# Solution key: a crack running out of a tensile stripe

## Question

A free-standing film of the silicon nitride kind carries a residually stressed stripe along $y$. A straight through-crack lies on the line $y=0$, from tip A at the stripe's midline, $X=0$, to tip B at $X=L$, with $L=$ 18 µm. Before cracking, the stress normal to this line is

$$p(X)=\sigma_0\left(1-\frac{X^2}{w^2}\right),\qquad 0\le X\le L ,$$

with assumed parameters $\sigma_0=$ 300 MPa and $w=$ 10 µm. Find the stress intensity factors at both tips and decide whether tip A advances. The assumed plane-stress modulus is $E'=$ 250 GPa and the assumed fracture energy is $G_c=$ 4 J/m².

**Premises and conventions.** Tension and crack opening are positive, and $\delta$ is the total opening between the faces. The film is homogeneous, isotropic and linear elastic, stays flat, and is treated as infinite. Stress and geometry are symmetric about $y=0$, so there is no shear on the crack line. The faces fit together when unloaded and cannot overlap. No other load acts. A tip advances when $G=K^2/E'$ reaches $G_c$ with $K>0$.

## Attempt: WRONG

*This solution reaches a wrong answer.*

**Line 1.** For a crack on $0<X<c$, the weight functions give

$$K_B=\sqrt{\frac{2}{\pi c}}\int_0^c p\,\sqrt{\frac{X}{c-X}}\,dX,\qquad K_A=\sqrt{\frac{2}{\pi c}}\int_0^c p\,\sqrt{\frac{c-X}{X}}\,dX .$$

**Line 2.** Inserting the parabola gives

$$K_B=\sigma_0\sqrt{\frac{\pi c}{2}}\left(1-\frac{5c^2}{8w^2}\right),\qquad K_A=\sigma_0\sqrt{\frac{\pi c}{2}}\left(1-\frac{c^2}{8w^2}\right).$$

**Line 3.** "The crack has length $L$, so $c=L$. Then $K_B=$ −1.64 MPa m$^{1/2}$; the minus sign means that tip B is pressed shut. At the other tip $K_A=$ 0.949 MPa m$^{1/2}$."

**Line 4.** "Hence $G_A=$ 3.60 J/m², which is below $G_c$. Tip A stays at rest."

## The symptom

At a small distance $r$ behind tip B the opening is $\delta\simeq(8K_B/E')\sqrt{r/2\pi}$. A negative $K_B$ therefore makes $\delta$ negative: the faces pass through each other. Equation (3) below, with $c=L$, gives an opening of −19.5 nm at $X=$ 15 µm.

## The faulty line

Line 3 is at fault. Lines 1 and 2 are correct for a crack that is open over its whole length $c$, but $c=L$ violates that condition. Replacing the negative $K_B$ by zero is not a sufficient repair, because $K_A$ was computed with the same overlapping faces.

## Mended derivation

**Step 1: the weight function.** By superposition, the crack in the residual field has the same $K$ as a crack whose faces are loaded by the opening traction $p(X)$. Consider two such tractions, $p_1$ and $p_2$, with tip A fixed and tip B at $c$. Per unit thickness, the elastic energy under both is

$$U=\frac12\int_0^c(p_1+p_2)(\delta_1+\delta_2)\,dX .$$

At fixed tractions, $\partial U/\partial c=(K_1+K_2)^2/E'$. Betti's theorem makes the two cross terms in $U$ equal. The opening vanishes at the tip, so comparing cross terms gives

$$K_2=\frac{E'}{2K_1}\int_0^c p_2\,\frac{\partial\delta_1}{\partial c}\,dX. \tag{1}$$

The derivative moves tip B alone. For a uniform reference traction $\sigma_r$,

$$\delta_1=\frac{4\sigma_r}{E'}\sqrt{X(c-X)},\qquad K_1=\sigma_r\sqrt{\frac{\pi c}{2}},\qquad \frac{\partial\delta_1}{\partial c}=\frac{2\sigma_r}{E'}\sqrt{\frac{X}{c-X}} .$$

Equation (1) then gives the $K_B$ of Line 1, and reflection of the crack gives $K_A$. With $a=c/2$ and $x=X-a$, the first of these reads

$$K(+a)=\frac{1}{\sqrt{\pi a}}\int_{-a}^{a}p\,\sqrt{\frac{a+x}{a-x}}\,dx .$$

**Step 2: the contact front.** Let the crack be open on $0<X<c$ and closed on $c<X<L$. The closed part transmits compression and no shear, so the open part behaves as a crack of length $c$. At the front, $K_B>0$ would put singular tension on the closed faces, and $K_B<0$ would make the open faces overlap. Hence $K_B(c)=0$, and Line 2 yields

$$c_0=w\sqrt{\frac85}. \tag{2}$$

This is 12.6 µm, which is shorter than $L$.

**Step 3: the open part is open.** Since $p_2$ in (1) is arbitrary, every load obeys

$$\frac{\partial\delta}{\partial c}=\frac{2K_B(c)}{E'}\sqrt{\frac{2}{\pi c}}\sqrt{\frac{X}{c-X}} .$$

Integrating from $c=X$, where $\delta=0$, gives

$$\delta=\frac{2\sigma_0}{E'}\int_X^c\left(1-\frac{5s^2}{8w^2}\right)\sqrt{\frac{X}{s-X}}\,ds
=\frac{4\sigma_0}{E'}\sqrt{X(c-X)}\left[1-\frac{3c^2+4cX+8X^2}{24w^2}\right]. \tag{3}$$

For $c=c_0$ the integrand is positive for all $s<c_0$, so $\delta>0$ throughout $0<X<c_0$.

**Step 4: the closed part is compressed.** For $c=c_0$ the bracket in (3) factorises into $(3c_0+2X)(c_0-X)/(6w^2)$. Define

$$\Phi(z)=-\frac{\sigma_0}{6w^2}\,z^{1/2}(z-c_0)^{3/2}(3c_0+2z).$$

The Westergaard function $\Phi'(z)-\sigma_0(1-z^2/w^2)$ vanishes far away, and its real part on the open crack is $-p$. It therefore describes the field added by the crack. Adding the residual stress gives the total normal stress ahead of the front:

$$\sigma_{yy}(X)=-\frac{\sigma_0}{6w^2}\frac{d}{dX}\left[X^{1/2}(X-c_0)^{3/2}(3c_0+2X)\right],\qquad c_0<X\le L .$$

The bracket is a product of positive increasing functions, so $\sigma_{yy}<0$. At $X=$ 15 µm, where the attempt had overlap, the faces carry −332 MPa. Both contact conditions are met.

**Step 5: the stress intensity factors.** The physical tip B lies inside the closed part, so $K_B=0$. At tip A, Line 2 with $c=c_0$ gives

$$K_A=\frac45\,\sigma_0\sqrt{\frac{\pi c_0}{2}} .$$

**Correct answer:** $K_B=0$ and $K_A=$ 1.07 MPa m$^{1/2}$. Thus $G_A=$ 4.58 J/m², which exceeds $G_c$, and tip A advances.

## Size of the error

| Quantity | Attempt (wrong) | Mended |
|---|---:|---:|
| Open length, µm | 18 | 12.6 |
| $K_B$, MPa m$^{1/2}$ | −1.64 | 0 |
| $K_A$, MPa m$^{1/2}$ | 0.949 | 1.07 |
| $G_A$, J/m² | 3.60 | 4.58 |
| Tip A | at rest | advances |

In this model the attempt underestimates $K_A$ by 11.3 percent and $G_A$ by 21.3 percent.

The direction of the error follows from Line 2:

$$\frac{dK_A}{dc}=\sigma_0\sqrt{\frac{\pi}{8c}}\left(1-\frac{5c^2}{8w^2}\right).$$

This is positive below $c_0$ and negative above it, so $K_A$ is greatest at $c=c_0$. For this parabolic stress, any crack from the midline with $L>c_0$ has its $K_A$ underestimated when the overlap is accepted.

The energy release rate $G_A=K_A^2/E'$ is compared with the fracture energy $G_c=$ 4 J/m² as the length $c$ inserted in Line 2 varies, with $\sigma_0=$ 300 MPa, $w=$ 10 µm and $E'=$ 250 GPa held fixed. The curve peaks above $G_c$ at the contact front $c=c_0$, where tip A advances. By $c=$ 18 µm, the attempt's choice, it has fallen below $G_c$, which is why the attempt leaves the tip at rest.

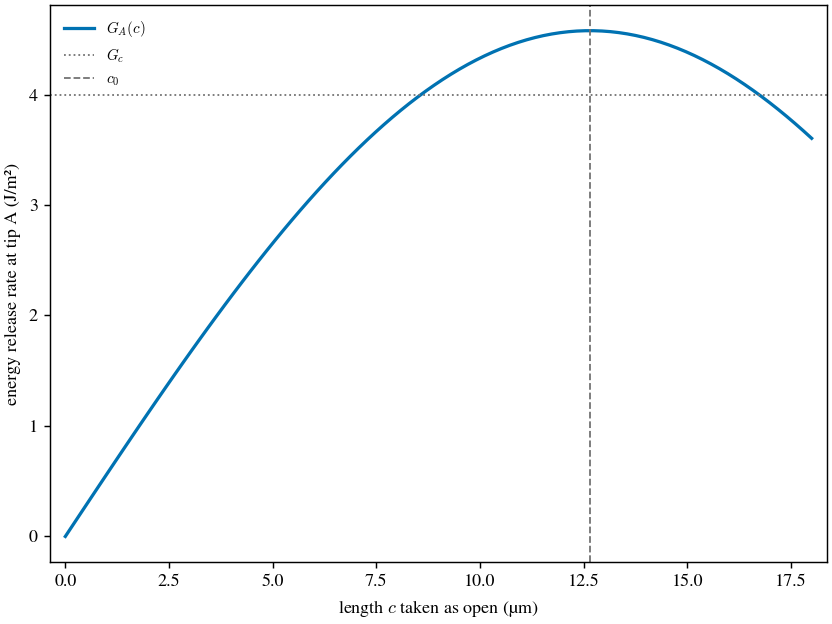

